Dear colleague,

For your BCl₃ and BBr₃ vapours at 400 K, the statistical limit of ligand exchange follows from a model with three sites and two states per site. B, Cl and Br label the atoms of that model, and every number below is the model's.

**The model**

Take an ideal gas of classical molecules BCl$_{3-j}$Br$_j$, with $j=0,1,2,3$, at temperature $T$ and total pressure $p$, with one isotope of each element. I assume that the potential energy of a molecule is the sum of two kinds of term:

1. Each ligand $a$ (Cl or Br) has a bond energy $u_a(r)$ that depends on its distance $r$ from boron and not on the other ligands. The bond length is confined to a finite range.
2. The three bond directions have an energy $w(\Omega_1,\Omega_2,\Omega_3)$ that is symmetric in its arguments and the same whichever ligands are present.

In the classical partition function, the momenta of an atom of mass $m$ give a factor $\Lambda^{-3}$, where $\Lambda=h/\sqrt{2\pi mk_BT}$. The position of boron gives the volume $V$. The ligand positions, measured from boron, separate into radial and angular integrals:

$$z_a=\Lambda_a^{-3}\int r^2e^{-u_a(r)/k_BT}\,dr,\qquad A=\int e^{-w/k_BT}\,d\Omega_1\,d\Omega_2\,d\Omega_3 .$$

Dividing by $(3-j)!\,j!$ for the permutations of identical ligands, we obtain

$$q_j=\frac{VA\,z_{\rm Cl}^{3-j}z_{\rm Br}^{j}}{\Lambda_{\rm B}^3\,(3-j)!\,j!}=q_*\binom{3}{j}z_{\rm Cl}^{3-j}z_{\rm Br}^{j},\qquad q_*=\frac{VA}{6\Lambda_{\rm B}^3}. \tag{1}$$

The sum over species is $q_*(z_{\rm Cl}+z_{\rm Br})^3$. Its expansion has eight terms, one for each way of filling three labelled sites with Cl or Br. These eight states fall into four species with multiplicities 1, 3, 3, 1.

For $N_j$ molecules of species $j$, the molar chemical potential is $\mu_j=-RT\ln(q_j/N_j)$. With mole fractions $y_j$ we have $N_j=y_jpV/k_BT$, so $\mu_j=\mu_j^*+RT\ln y_j$, where $\mu_j^*$ belongs to the pure gas at the same $T$ and $p$. Equation (1) then gives

$$\mu_j^*=\Big(1-\frac j3\Big)\mu_0^*+\frac j3\,\mu_3^*-RT\ln\binom3j. \tag{2}$$

The last term drops out of the enthalpy $H_j=-T^2\,\partial(\mu_j^*/T)/\partial T$, which is therefore linear in $j$. An exchange conserves both the number of molecules and the number of Br ligands, so it is thermoneutral, however different the two bond energies are.

**The equilibrium in closed form**

Start with $1-x$ moles of BCl₃ and $x$ moles of BBr₃, with $0<x<1$, **in separate vessels, each at $T$ and $p$**. Any mixture made from them obeys

$$\sum_j y_j=1,\qquad \sum_j j\,y_j=3x. \tag{3}$$

Its Gibbs energy per mole of boron, relative to the separate gases, is $\Delta G=\sum_j y_j\mu_j-(1-x)\mu_0^*-x\mu_3^*$. By (3), the terms of (2) that are linear in $j$ cancel against the starting gases, leaving

$$\Delta G=RT\sum_j y_j\ln\frac{y_j}{\binom3j}, \tag{4}$$

with the convention $0\ln0=0$. Masses, bond energies and pressure have all dropped out.

To minimise (4), define

$$b_j=\binom3j x^j(1-x)^{3-j},\qquad s(x)=-x\ln x-(1-x)\ln(1-x).$$

Insert $\ln\binom3j=\ln b_j-j\ln x-(3-j)\ln(1-x)$ into (4) and use (3):

$$\frac{\Delta G}{RT}=\sum_j y_j\ln\frac{y_j}{b_j}-3s(x).$$

By Gibbs' inequality for two normalised distributions, the sum is non-negative and vanishes if and only if $y_j=b_j$. The $b_j$ satisfy (3), so the equilibrium is binomial:

$$y_j=\binom3j x^j(1-x)^{3-j},\qquad \Delta G_{\rm eq}=-3RT\,s(x). \tag{5}$$

For the reaction BCl₃ + BBr₃ ⇌ BCl₂Br + BClBr₂, this gives a ratio that you can form from four partial pressures:

$$K=\frac{y_1y_2}{y_0y_3}=9,$$

independent of $x$, $T$ and $p$.

**Mixing and exchange, counted separately**

Suppose that you first mix the two vapours at total pressure $p$ and no ligand moves. Then $(y_0,y_1,y_2,y_3)=(1-x,0,0,x)$, and (4) gives $\Delta G_{\rm mix}=-RT\,s(x)$. The exchange that follows supplies the rest of (5):

$$\Delta G_{\rm ex}=\Delta G_{\rm eq}-\Delta G_{\rm mix}=-2RT\,s(x). \tag{6}$$

One third of the total lowering thus comes from mixing and two thirds from exchange.

The lowering of the Gibbs energy per mole of boron is plotted against the bromine fraction $x$ at 400 K, with the contributions of mixing, $RT\,s(x)$, and exchange, $2RT\,s(x)$, shown beside their sum $-\Delta G_{\rm eq}$. Exchange contributes twice as much as mixing at every composition. All three curves vanish for the pure gases and peak at $x=1/2$, where the total reaches 6.92 kJ/mol.

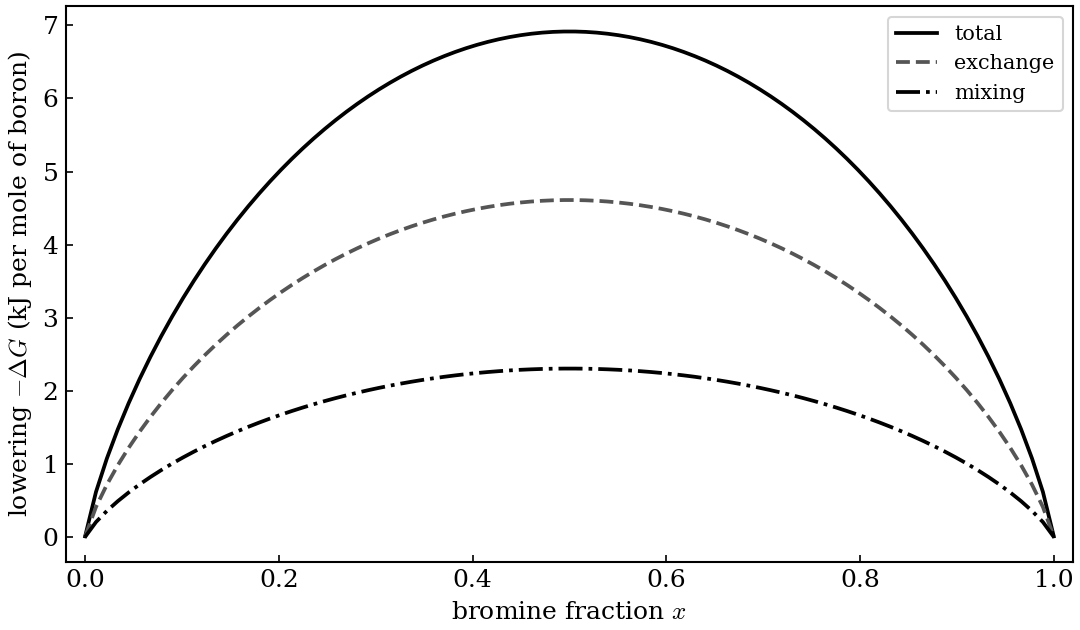

At 400 K, $RT$ is 3.33 kJ/mol. The equilibrium fractions and the Gibbs energies, the latter in kJ per mole of boron, are:

| Bromine fraction $x$ | 0.1 | 0.25 | 0.5 |
|---|---|---|---|
| BCl₃ | 0.7290 | 0.4219 | 0.1250 |
| BCl₂Br | 0.2430 | 0.4219 | 0.3750 |
| BClBr₂ | 0.0270 | 0.1406 | 0.3750 |
| BBr₃ | 0.0010 | 0.0156 | 0.1250 |
| $-\Delta G_{\rm mix}$ | 1.08 | 1.87 | 2.31 |
| $-\Delta G_{\rm ex}$ | 2.16 | 3.74 | 4.61 |
| $-\Delta G_{\rm eq}$ | 3.24 | 5.61 | 6.92 |

Since $s'(x)=\ln[(1-x)/x]$ and $s''(x)=-1/[x(1-x)]<0$, the function $s$ has its maximum $\ln2$ at $x=1/2$. There the eight states are equally probable, and three quarters of the molecules carry both kinds of ligand. With no enthalpy change, the entropy gain over the separate gases is $R\ln8$, or 17.3 J/(mol K).

**Comparison with the general statement**

For gaseous centres MX$_{n-j}$L$_j$ under the same premises, let $x$ be the fraction of ligands that are L, and count all geometric isomers with the same $j$ as one species. The permutation factor in (1) becomes $(n-j)!\,j!$, the multiplicities become $\binom nj$, and the second constraint in (3) becomes $\sum_j jy_j=nx$. The same steps give

$$y_j=\binom nj x^j(1-x)^{n-j},\qquad \Delta G_{\rm eq}=nRT\,[x\ln x+(1-x)\ln(1-x)].$$

Relative to the separate gases, $G$ is lowered by at most $nRT\ln2$ per mole of M. The mixing term is $-RT\,s(x)$ for every $n$, so relative to the unreacted mixture the lowering is $(n-1)RT\,s(x)$, at most $(n-1)RT\ln2$. This vanishes for $n=1$, where no mixed species exists, and $n=3$ returns (5) and (6).

At 400 K the two bounds are 6.92 and 4.61 kJ/mol for our three sites. For $n=6$ they are 13.8 and 11.5 kJ/mol.

These bounds apply per mole of centres in the whole gas. If a volatilisation step adds a small amount of BBr₃ to the gas, the quantity that enters its reaction Gibbs energy is the chemical potential. From $y_3=x^3$,

$$\mu_3-\mu_3^*=3RT\ln x,$$

compared with $RT\ln x$ without exchange. At a bromine fraction of 0.01, the chemical potential lies 45.9 kJ/mol below that of pure BBr₃ with exchange, and 15.3 kJ/mol below it without. This lowering grows without bound as $x\to0$.

**Thermoneutrality alone is not sufficient**

The binomial law used the whole of (2), which constrains the entropies as well as the enthalpies. To see the difference, multiply $q_1$ and $q_2$ by a temperature-independent factor $g>0$. Each mixed species gains a molar entropy $R\ln g$ and keeps its enthalpy, so exchange remains thermoneutral.

The multiplicities in (4) are now replaced by the weights $1,3g,3g,1$. Normalised by their sum $2+6g$, these weights satisfy (3) at $x=1/2$. Gibbs' inequality again identifies them as the equilibrium fractions, so at that composition

$$K=9g^2,\qquad \Delta G_{\rm eq}=-RT\ln(2+6g).$$

For an assumed $g$ of 2, the ratio $K$ is 36 and the lowering is 8.78 kJ/mol, which exceeds $3RT\ln2$ although no heat is released. Within this one-parameter extension, the ratio $K$ that you measure at $x=1/2$ fixes the lowering relative to the separate gases as $RT\ln(2+2\sqrt K)$, and $K=9$ recovers the statistical limit.